SOLUTION KEY: ACOUSTIC SUM RULE AND THE RIGID-ION DEBYE–WALLER TERM

QUESTION

A crystal with the diamond structure of silicon is described by a local empirical pseudopotential without spin–orbit coupling. Find the Debye–Waller part of the phonon-induced shift of the valence state Γ25′, to second order in the atomic displacements.

Data of the model, all assumed:
• cubic lattice parameter a = 5.4 Å
• form factors v(3) = −2.9 eV, v(8) = 0.5 eV, v(11) = 1.1 eV, and v = 0 for every other argument
• mean-square displacement ⟨u_α u_β⟩ = u² δ_αβ for every atom, with u² = 0.005 Å²
• phonons: the whole of u² is carried, in equal shares, by the four zone-boundary wavevectors L

Conventions:
• The atoms of the cell sit at ±a(1,1,1)/8, so the origin is a bond centre.
• Reciprocal-lattice vectors are K g with K = 2π/a. The potential matrix is V_gg′ = v(|d|²) cos[π(d_x + d_y + d_z)/4], with d = g − g′.
• The basis at every wavevector is the same set of 15 plane waves: g = (0,0,0), the eight (±1,±1,±1) and the six of type (±2,0,0).
• The levels are numbered m = 1 to 15 in ascending energy. At Γ the levels 2, 3 and 4 form the triplet Γ25′, with energy ε_v.
• ∂_κα V is the derivative of V when all atoms of sublattice κ move together along α. Its elements at Γ are h_κα(mn) = ⟨mΓ|∂_κα V|nΓ⟩, and S_α(mn) = Σ_κ h_κα(mn).
• Σ′_m leaves out the triplet.

PART 1. AN ATTEMPT THAT IS WRONG

The following attempt contains an error and its answer is wrong.

(W1) In the rigid-ion model each atom carries its own potential. The Debye–Waller term therefore needs second derivatives with respect to one and the same atom.

(W2) Translational invariance replaces these second derivatives by products of first-order elements h.

(W3) A phonon of wavevector q takes the electron from k to k+q, so the intermediate energy is ε_m,k+q:

ΔE = −Σ_q Σ_κ Σ_αβ ⟨u_κα u_κβ⟩_q Re Σ′_m h*_κα(mn) S_β(mn) / (ε_nk − ε_m,k+q)

(W4) Here k = Γ and q = L. The displacements are isotropic and equal on both sublattices, so the sum over κ turns h into S. Averaged over the triplet, the weights are

M_m = (1/3) Σ_n Σ_α |S_α(mn)|², with n = 2, 3, 4,

and the attempt arrives at

ΔE = u² Σ′_m M_m / (ε_m,L − ε_v).

The four L points are related by cubic symmetry and give equal sums, so one of them is enough. The levels with non-zero weight are:

m | M_m (eV²/Å²) | ε_m,Γ − ε_v (eV) | ε_m,L − ε_v (eV)
5 | 13.9 | 3.09 | 1.66
6 | 7.98 | 3.50 | 4.40
7 | 7.98 | 3.50 | 4.40
8 | 7.98 | 3.50 | 7.70
10 | 33.2 | 8.15 | 12.5
11 | 33.2 | 8.15 | 13.5
15 | 3.87 | 13.6 | 28.0

With the last column as denominators the attempt obtains

ΔE = 91.3 meV. (WRONG)

PART 2. THE SYMPTOM

Keep u² as it is, but let phonons of very long wavelength carry it. In the limit q → 0 the energies ε_m,q tend to ε_m,Γ, and the formula of the attempt gives 98.8 meV instead of 91.3 meV.

Such a change is impossible. To second order the Debye–Waller term is the average of the second-order potential in the unperturbed state:

ΔE_DW = ½ Σ_lκ Σ_αβ ⟨u_lκα u_lκβ⟩ ⟨n|∂²V/∂R_lκα ∂R_lκβ|n⟩,

where l counts the cells. Derivatives with respect to two different atoms vanish for rigid ions. What remains of the phonons is the mean-square displacement of single atoms. Two phonon spectra with the same u² must give the same shift.

PART 3. THE FAULTY LINE

The fault is in (W3). The numerator there contains elements between states at the same wavevector k, whereas the denominator contains an energy at k+q. The two belong to different sets of states.

The denominator ε_nk − ε_m,k+q belongs to the Fan term. That term is the second-order effect of the first-order potential, and its elements ⟨m,k+q|…|n,k⟩ do connect k with k+q. In the Debye–Waller term the sum over m has another origin: it comes from inserting a complete set of states at k into an expectation value at k. No phonon wavevector enters there, as the following derivation shows.

PART 4. THE MENDED DERIVATION

Step 1: from atoms to sublattices.
The average ⟨u_lκα u_lκβ⟩ is the same in all cells. Since mixed derivatives between different atoms vanish, the sum over l of the single-atom second derivatives is the second derivative for a common displacement of the sublattice:

ΔE_DW = ½ Σ_κ Σ_αβ ⟨u_κα u_κβ⟩ ⟨n|∂_κα ∂_κβ V|n⟩.

The operator ∂_κα ∂_κβ V has the period of the lattice and is diagonal in k.

Step 2: rigid translation, first order.
Moving all sublattices together shifts the potential as a whole. With [p_β, V] = −iħ ∂V/∂r_β, and because p commutes with the kinetic energy,

Σ_κ′ ∂_κ′β V = −∂V/∂r_β = −(i/ħ)[p_β, H].

Between eigenstates at k this reads

S_β(mn) = −(i/ħ)(ε_nk − ε_mk) p_β(mn).

Both energies are taken at k, since p does not change the wavevector.

Step 3: rigid translation, second order.
The same argument applied to the operator ∂_κα V gives

Σ_κ′ ∂_κα ∂_κ′β V = −(i/ħ)[p_β, ∂_κα V].

Take the expectation value in the state n and insert the complete set of states at k:

Σ_κ′ ⟨n|∂_κα ∂_κ′β V|n⟩ = −(i/ħ) Σ_m [p_β(nm) h_κα(mn) − h_κα(nm) p_β(mn)].

All three states of Γ25′ are even under inversion at the bond centre, while p is odd. Hence p_β(mn) = 0 when m and n both lie in the triplet, and the sum becomes Σ′_m. For the other levels step 2 gives p_β(mn) = iħ S_β(mn)/(ε_nk − ε_mk). Inserting this, and using that p_β and ∂_κα V are Hermitian, yields the acoustic sum rule:

Σ_κ′ [ ⟨n|∂_κα ∂_κ′β V|n⟩ + 2 Re Σ′_m h*_κα(mn) h_κ′β(mn)/(ε_nk − ε_mk) ] = 0.

Step 4: rigid ions.
In the first term only κ′ = κ survives. Therefore

⟨n|∂_κα ∂_κβ V|n⟩ = −2 Re Σ′_m h*_κα(mn) S_β(mn)/(ε_nk − ε_mk).

Put into step 1, this gives the rigid-ion Debye–Waller term:

ΔE_DW = −Σ_κ Σ_αβ ⟨u_κα u_κβ⟩ Re Σ′_m h*_κα(mn) S_β(mn)/(ε_nk − ε_mk).

It is built from first-order elements at q = 0 and from energies at k.

The steps also hold in the finite basis of the question. There p is a diagonal matrix that commutes with the kinetic energy, and a displacement of the atoms changes V_gg′ by phase factors in g − g′.

Step 5: the state Γ25′.
For isotropic displacements that are equal on both sublattices, the average over the triplet is

ΔE_DW = u² Σ′_m M_m/(ε_m,Γ − ε_v).

The sum Σ_α ∂²V/∂r_α² has the full symmetry of the crystal, so each state of the triplet has this same shift. With the third column of the table as denominators, the sum is 19.8 eV/Å², and

ΔE_DW = 98.8 meV. (CORRECT, for the model)

The shift is upward: the weights are not negative, and every level with non-zero weight lies above ε_v.

Step 6: a check without intermediate states.
By steps 1 and 2 the result must equal ½u²⟨∇²V⟩. In the plane-wave basis, ∇² multiplies V_gg′ by −K²|g − g′|². The shift is thus the first-order effect of the replacement

v(|d|²) → v(|d|²) exp(−½ u² K² |d|²).

The slope of ε_v with respect to u² at u² = 0, found by diagonalising the Hamiltonian with these damped form factors, reproduces the sum of step 5. This calculation contains neither a sum over m nor a phonon wavevector.

PART 5. SIZE OF THE ERROR

The attempt multiplies the contribution of each level m by the factor

(ε_m,Γ − ε_v)/(ε_m,L − ε_v).

Its error is therefore

ΔE(wrong) − ΔE_DW = u² Σ′_m M_m [1/(ε_m,L − ε_v) − 1/(ε_m,Γ − ε_v)].

For level 5 the factor is 1.86; for level 10 it is 0.655. The first exceeds 1 and the second is below 1, so the errors of these two levels have opposite signs and partly cancel in the sum.

(W3) makes the shift depend on the phonon wavevector: the plot shows the ΔE of the attempt as q goes from Γ to L, with u² fixed at 0.005 Å², beside the correct ΔE_DW, which does not depend on q. The two agree at Γ, while at L the attempt lies 7.52 meV too low.

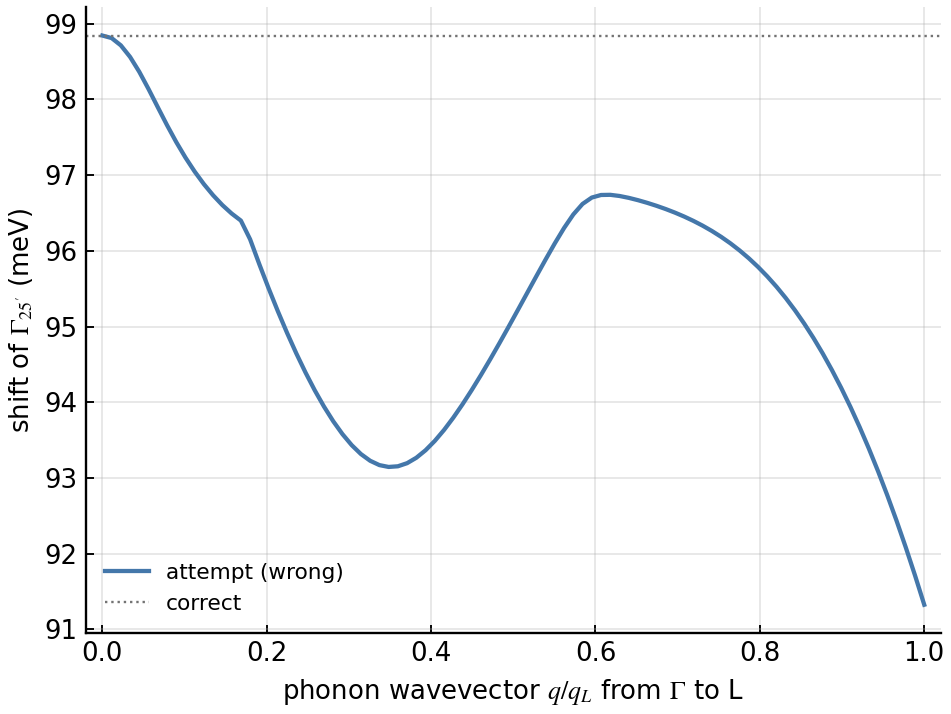

Wrong answer: 91.3 meV
Correct answer: 98.8 meV
Wrong minus correct: −7.52 meV, or −7.60 % of the correct shift

These values belong to the model with its assumed form factors, displacement and phonon wavevectors. Both answers are proportional to u², so the relative error stays the same when u² alone is changed.